\section*{Problem: the curvature of $K(P)$ from fourth-order elastic constants}

A cubic crystal of point group $m\bar{3}m$ is stress-free at volume $V_0$. Its second-order constants are those of aluminium at room temperature, compiled values listed by D.~N.~Blaschke:
\begin{equation}
C_{11}=106.75\ \mathrm{GPa},\qquad C_{12}=60.41\ \mathrm{GPa}.
\end{equation}
Its higher constants are assumed parameters of a model crystal:

\begin{center}
\begin{tabular}{lr}
constant & assumed value (GPa)\\ \hline
$C_{111}$ & $-1100$\\
$C_{112}$ & $-300$\\
$C_{123}$ & $50$\\
$C_{1111}$ & $10000$\\
$C_{1112}$ & $2500$\\
$C_{1122}$ & $3500$\\
$C_{1123}$ & $-1500$
\end{tabular}
\end{center}

All constants are taken as strain derivatives of one free energy at one fixed temperature, and the model has no terms above fourth order. Primes on $K$ denote derivatives with respect to pressure $P$, and a subscript 0 denotes the value at $P=0$.

(a) Find $K_0$ and $K_0'$.

(b) Derive $K_0''$ in terms of the constants, and evaluate it.

(c) Find $K$ at $P=2$ GPa from the expansion through $P^2$, and compare it with the value that follows from the model energy without expansion in $P$.

(d) How much does $K_0''$ change when $C_{1123}$ alone is raised by $100$ GPa? Which increase of $C_{1123}$ would make $K_0''$ vanish?

\section*{Solution, with comments beside each line}

\subsection*{The energy and its constants}

Let $F$ be the deformation gradient and $E=\frac12(F^{T}F-I)$ the Lagrangian strain. Let $W(E)$ be the Helmholtz free energy divided by the reference volume $V_0$. With $e_i=E_{ii}$ for $i=1,2,3$, the constants needed are
\begin{equation}
C_{ij\ldots}=\left.\frac{\partial^{n}W}{\partial e_i\,\partial e_j\cdots}\right|_{E=0}.
\label{brugger}
\end{equation}

\paragraph{Comment: which volume divides the energy.} The divisor is $V_0$ at every strain. The free energy of the crystal is therefore $V_0W$, and not $VW$.

\paragraph{Comment: why no shear constant appears.} Uniform compression has $F=\lambda I$, so that
\begin{equation}
E=\eta I,\qquad \lambda^2=1+2\eta,\qquad \frac{V}{V_0}=\lambda^3=(1+2\eta)^{3/2}.
\label{path}
\end{equation}
The off-diagonal strains are zero along this path. Every term of $W$ that contains one of them vanishes, and with it every constant that carries an index 4, 5 or 6.

\paragraph{Comment: why the load is a pure pressure.} The tensor $T=\partial W/\partial E$, taken at $E=\eta I$, is symmetric and unchanged by all cubic rotations. Such a tensor is a multiple of $I$. The Cauchy stress $\lambda^{-3}FTF^{T}$ is then also a multiple of $I$, which is a hydrostatic state.

\subsection*{Counting the terms}

Along the path (\ref{path}) the energy, apart from a constant, is
\begin{equation}
W=\frac{A_2}{2}\eta^2+\frac{A_3}{6}\eta^3+\frac{A_4}{24}\eta^4 .
\label{W}
\end{equation}
The linear term is absent because the reference state is stress-free. Each $A_n$ is the sum of the constants of order $n$ over all index strings built from 1, 2 and 3:
\begin{align}
A_2&=3C_{11}+6C_{12},\nonumber\\
A_3&=3C_{111}+18C_{112}+6C_{123},\label{A}\\
A_4&=3C_{1111}+24C_{1112}+18C_{1122}+36C_{1123}.\nonumber
\end{align}

\paragraph{Comment: where 24, 18 and 36 come from.} The rotations of $m\bar{3}m$ permute the three cube axes in all six ways, so constants that differ by a renaming of axes are equal. The fourth-order part of the energy for three separate normal strains is therefore
\begin{align}
W_4=\frac1{24}\Big[&C_{1111}\sum_i e_i^4+4C_{1112}\sum_{i\neq j}e_i^3e_j\nonumber\\
&+6C_{1122}\sum_{i<j}e_i^2e_j^2+12C_{1123}\,e_1e_2e_3(e_1+e_2+e_3)\Big].
\label{W4}
\end{align}
The factors 4, 6 and 12 are the numbers of orderings of the index strings of $C_{1112}$, $C_{1122}$ and $C_{1123}$. The sums contain 3, 6, 3 and 3 terms. Setting $e_1=e_2=e_3=\eta$ gives the weights 3, 24, 18 and 36. They add up to $81=3^4$, the number of strings of four indices with three choices each.

\paragraph{Comment: a common factor.} With
\begin{equation}
S=C_{1111}+8C_{1112}+6C_{1122}+12C_{1123}
\label{S}
\end{equation}
the last line of (\ref{A}) reads $A_4=3S$. This 3 turns a later denominator of 81 into 27.

\subsection*{Pressure and bulk modulus at finite strain}

At fixed temperature $P=-\partial(V_0W)/\partial V$. From (\ref{path}), $dV/d\eta=3V_0(1+2\eta)^{1/2}$, and hence
\begin{equation}
P=-\frac{1}{3}(1+2\eta)^{-1/2}\frac{dW}{d\eta}=-\frac{g}{3\lambda},\qquad g\equiv\frac{dW}{d\eta}.
\label{P}
\end{equation}

\paragraph{Comment: the sign.} Compression has $\eta<0$. To first order $g=A_2\eta$, which is negative there for $A_2>0$, so $P$ is positive.

\paragraph{Comment: a variable that suits $K$.} The bulk modulus is $K=-V\,dP/dV=-dP/dx$ with $x=\ln(V/V_0)$. From $\lambda=e^{x/3}$ follow
\begin{equation}
\frac{d\lambda}{dx}=\frac{\lambda}{3},\qquad \frac{d\eta}{dx}=\frac{\lambda^2}{3}.
\label{dx}
\end{equation}
Let $g_1,g_2,g_3$ be the first three derivatives of $g$ with respect to $\eta$. Differentiating (\ref{P}) gives
\begin{equation}
K=\frac19\left(\lambda g_1-\frac{g}{\lambda}\right).
\label{K}
\end{equation}
Two more derivatives with the rules (\ref{dx}) give
\begin{align}
\frac{dK}{dx}&=\frac1{27}\left(\lambda^3g_2+\frac{g}{\lambda}\right),\label{Kx}\\
\frac{d^2K}{dx^2}&=\frac1{27}\left(\lambda^3g_2+\frac{\lambda^5g_3}{3}+\frac{\lambda g_1}{3}-\frac{g}{3\lambda}\right).\label{Kxx}
\end{align}

\paragraph{Comment: a cancellation in (\ref{Kx}).} The derivative of $\lambda g_1$ contains $\lambda g_1/3$, and so does the derivative of $g/\lambda$. The two cancel in the difference, so $dK/dx$ contains no $g_1$. The second derivative recovers a $g_1$ term from $g/\lambda$, and this term is the source of the $1/9$ in the final formula.

\subsection*{(a) $K_0$ and $K_0'$}

At $\eta=0$ we have $\lambda=1$, $g=0$, $g_1=A_2$, $g_2=A_3$ and $g_3=A_4$. Equation (\ref{K}) gives
\begin{equation}
K_0=\frac{A_2}{9}=\frac{C_{11}+2C_{12}}{3}=75.86\ \mathrm{GPa}.
\end{equation}
Since $dP/dx=-K$, the pressure derivative is $K'=-(dK/dx)/K$. With (\ref{Kx}),
\begin{equation}
K_0'=-\frac{A_3}{27K_0}=-\frac{C_{111}+6C_{112}+2C_{123}}{9K_0}.
\label{K1}
\end{equation}
The numerator sum is $-2800$ GPa, and the denominator is $682.7$ GPa. The units cancel, and $K_0'=4.10$.

\paragraph{Comment: whose numbers these are.} $K_0$ rests on the compiled constants of aluminium. $K_0'$ and all that follows from it rest on assumed constants as well, and belong to the model crystal.

\subsection*{(b) The second pressure derivative}

Applying $d/dP=-(1/K)\,d/dx$ to $K'=-(dK/dx)/K$ gives
\begin{equation}
K''=\frac{1}{K^2}\frac{d^2K}{dx^2}-\frac{1}{K^3}\left(\frac{dK}{dx}\right)^2,
\end{equation}
and after multiplication by $K$
\begin{equation}
KK''=\frac1K\frac{d^2K}{dx^2}-K'^2.
\label{chain}
\end{equation}

\paragraph{Comment: the origin of $-K'^2$.} At $P=0$ this term contains no fourth-order constant. It arises because the factor $1/K$ that converts $d/dx$ into $d/dP$ itself varies with volume.

At $\eta=0$ equation (\ref{Kxx}) becomes
\begin{equation}
\left.\frac{d^2K}{dx^2}\right|_0=\frac{1}{27}\left(A_3+\frac{A_4}{3}+\frac{A_2}{3}\right).
\end{equation}
Insert $A_2=9K_0$, $A_3=-27K_0K_0'$ and $A_4=3S$, and divide by $K_0$. The three terms become $-K_0'$, $S/(27K_0)$ and $1/9$. Equation (\ref{chain}) then yields
\begin{equation}
\boxed{K_0K_0''=\frac{C_{1111}+8C_{1112}+6C_{1122}+12C_{1123}}{27K_0}-K_0'^2-K_0'+\frac19}
\label{result}
\end{equation}

\paragraph{Comment: why fourth order suffices.} A fifth-order term $A_5\eta^5/120$ in $W$ would add $A_5\eta^4/24$ to $g$. Its first three derivatives vanish at $\eta=0$, so (\ref{result}) would not change.

\paragraph{Comment: the same result by expansion in $\eta$.} Expanding (\ref{P}) and (\ref{K}) to second order gives
\begin{align}
P&=-3K_0\left[\eta-\left(1+\tfrac32K_0'\right)\eta^2\right]+\ldots,\\
K&=K_0-3K_0K_0'\,\eta+\tfrac1{18}(A_4+A_3+A_2)\,\eta^2+\ldots
\end{align}
With $p=-P/(3K_0)$ the first line inverts to $\eta=p+(1+\frac32K_0')p^2+\ldots$. In the second line the coefficient of $p^2$ is then
\begin{equation}
\frac{A_4}{18}-\frac92K_0K_0'^2-\frac92K_0K_0'+\frac{K_0}{2}.
\end{equation}
Because $p^2=P^2/(9K_0^2)$, this coefficient equals $\frac92K_0^2K_0''$. Division by $\frac92K_0$ reproduces (\ref{result}). The inversion must keep its second-order term, since that term multiplies the linear part of $K$ and supplies all of $-K_0'^2$.

\paragraph{Comment: a case in closed form.} Let all third- and fourth-order constants be zero, so that $W=\frac92K_0\eta^2$. Equations (\ref{P}) and (\ref{K}) become
\begin{equation}
P=-3K_0\sinh\frac{x}{3},\qquad K=K_0\cosh\frac{x}{3},
\end{equation}
and therefore $K^2=K_0^2+P^2/9$. Expansion in $P$ gives $K_0'=0$ and $K_0K_0''=1/9$, as (\ref{result}) requires. A quadratic energy in Lagrangian strain thus still has a pressure-dependent bulk modulus.

\paragraph{Comment: the strain measure is part of the data.} Suppose that the energy is expanded in the logarithmic strain $\epsilon=x/3$ instead, with third derivative $H_3$ at zero strain. From $\eta=\epsilon+\epsilon^2+\ldots$ follows $H_3=A_3+6A_2=A_3+54K_0$, and (\ref{K1}) turns into
\begin{equation}
K_0'=2-\frac{H_3}{27K_0}.
\label{log}
\end{equation}
Constants defined by logarithmic strain, if put into (\ref{K1}) unchanged, would give a $K_0'$ that is too small by 2. Formula (\ref{result}) likewise presupposes the definition (\ref{brugger}).

\paragraph{Comment: what is held fixed.} With $W$ the Helmholtz free energy at fixed temperature, $K$ is isothermal and the primes are derivatives along the isotherm. With $W$ the internal energy at fixed entropy the algebra is the same, and it gives the adiabatic modulus and its derivatives along the isentrope. Mixing constants of the two kinds would break the derivation, which uses a single function $W$.

\paragraph{Numbers.} The four contributions to $S$ are, in the order of (\ref{S}), $10000$, $20000$, $21000$ and $-18000$ GPa. Their sum is $S=33000$ GPa, and $27K_0=2048$ GPa. Thus
\begin{equation}
K_0K_0''=16.11-16.82-4.101+\frac19=-4.70.
\end{equation}
Division by $K_0$ restores the unit of an inverse pressure:
\begin{equation}
K_0''=\frac{-4.70}{75.86\ \mathrm{GPa}}=-0.0619\ \mathrm{GPa}^{-1}.
\end{equation}

\paragraph{Comment: the sign of the curvature.} $S$ is positive in this model, but $K_0''$ is negative. The terms $K_0'^2+K_0'$ outweigh the sum of the fourth-order term and $1/9$, so the slope of $K(P)$ decreases as pressure rises from zero.

\subsection*{(c) The bulk modulus under pressure}

Through second order,
\begin{equation}
K(P)\approx K_0+K_0'P+\tfrac12K_0''P^2 .
\end{equation}
At $P=2$ GPa the three terms are $75.857$ GPa, $8.203$ GPa and $-0.124$ GPa. Their sum is $83.935$ GPa.

For the comparison, solve (\ref{P}) for the strain with
\begin{equation}
g=A_2\eta+\frac{A_3}{2}\eta^2+\frac{A_4}{6}\eta^3 .
\end{equation}
The root on the compressed side that is nearest to zero is $\eta=-0.008280$, which corresponds to $V/V_0=0.9753$. Equation (\ref{K}) at this strain gives $K=83.930$ GPa.

\paragraph{Comment: what the comparison tests.} Both values come from the same energy (\ref{W}), and they differ by the terms of order $P^3$ and higher. The difference is less than a tenth of the error left by the linear form $K_0+K_0'P$. A wrong sign of $K_0''$ would make the quadratic form worse than the linear one.

$K-K_0-K_0'P$, the departure of the bulk modulus from the linear form, is plotted against pressure for the unexpanded model energy and for the expansion through $P^2$, with all elastic constants held at the values stated in the problem. Both curves bend downward from zero, as the negative $K_0''$ requires. They nearly coincide at low pressure, and towards the right edge the model energy gives the lower modulus.

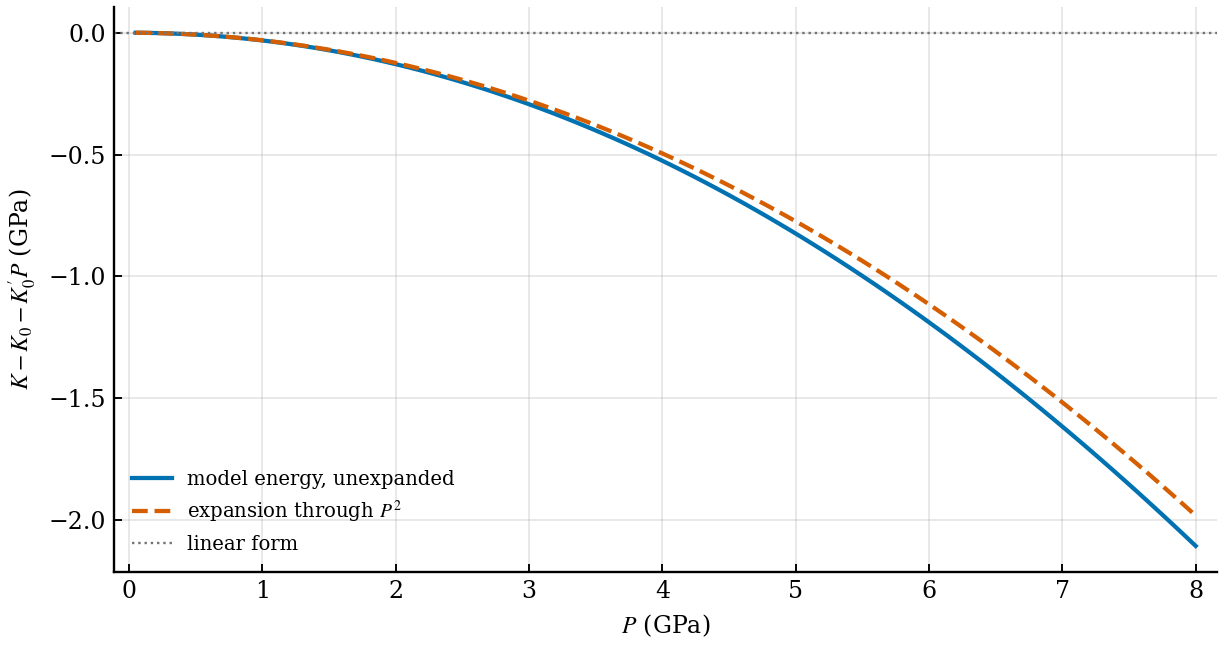

\subsection*{(d) Sensitivity to $C_{1123}$}

$K_0$ and $K_0'$ contain no fourth-order constant. A change $\delta C_{1123}$ therefore acts through $S$ alone, with weight 12:
\begin{equation}
\delta K_0''=\frac{12\,\delta C_{1123}}{27K_0^2}=\frac{4\,\delta C_{1123}}{9K_0^2}.
\label{sens}
\end{equation}
For $\delta C_{1123}=100$ GPa this is $0.00772$ GPa$^{-1}$. The unit follows from GPa divided by GPa$^2$.

The curvature vanishes when $\delta K_0''=-K_0''$, which requires
\begin{equation}
\delta C_{1123}=-\frac94K_0^2K_0''=802\ \mathrm{GPa}.
\end{equation}

\paragraph{Comment: zero curvature is not zero anharmonicity.} Setting $K_0''=0$ in (\ref{result}) gives
\begin{equation}
S=27K_0\left(K_0'^2+K_0'-\tfrac19\right).
\end{equation}
A bulk modulus without curvature at $P=0$ thus needs a definite fourth-order sum, which for the $K_0'$ of this model is positive.

\paragraph{Comment: errors grow through cancellation.} The magnitude of $K_0K_0''$ is less than a third of the term $S/(27K_0)$. At fixed $K_0$ and $K_0'$, a relative error in $S$ therefore appears in $K_0''$ enlarged more than threefold.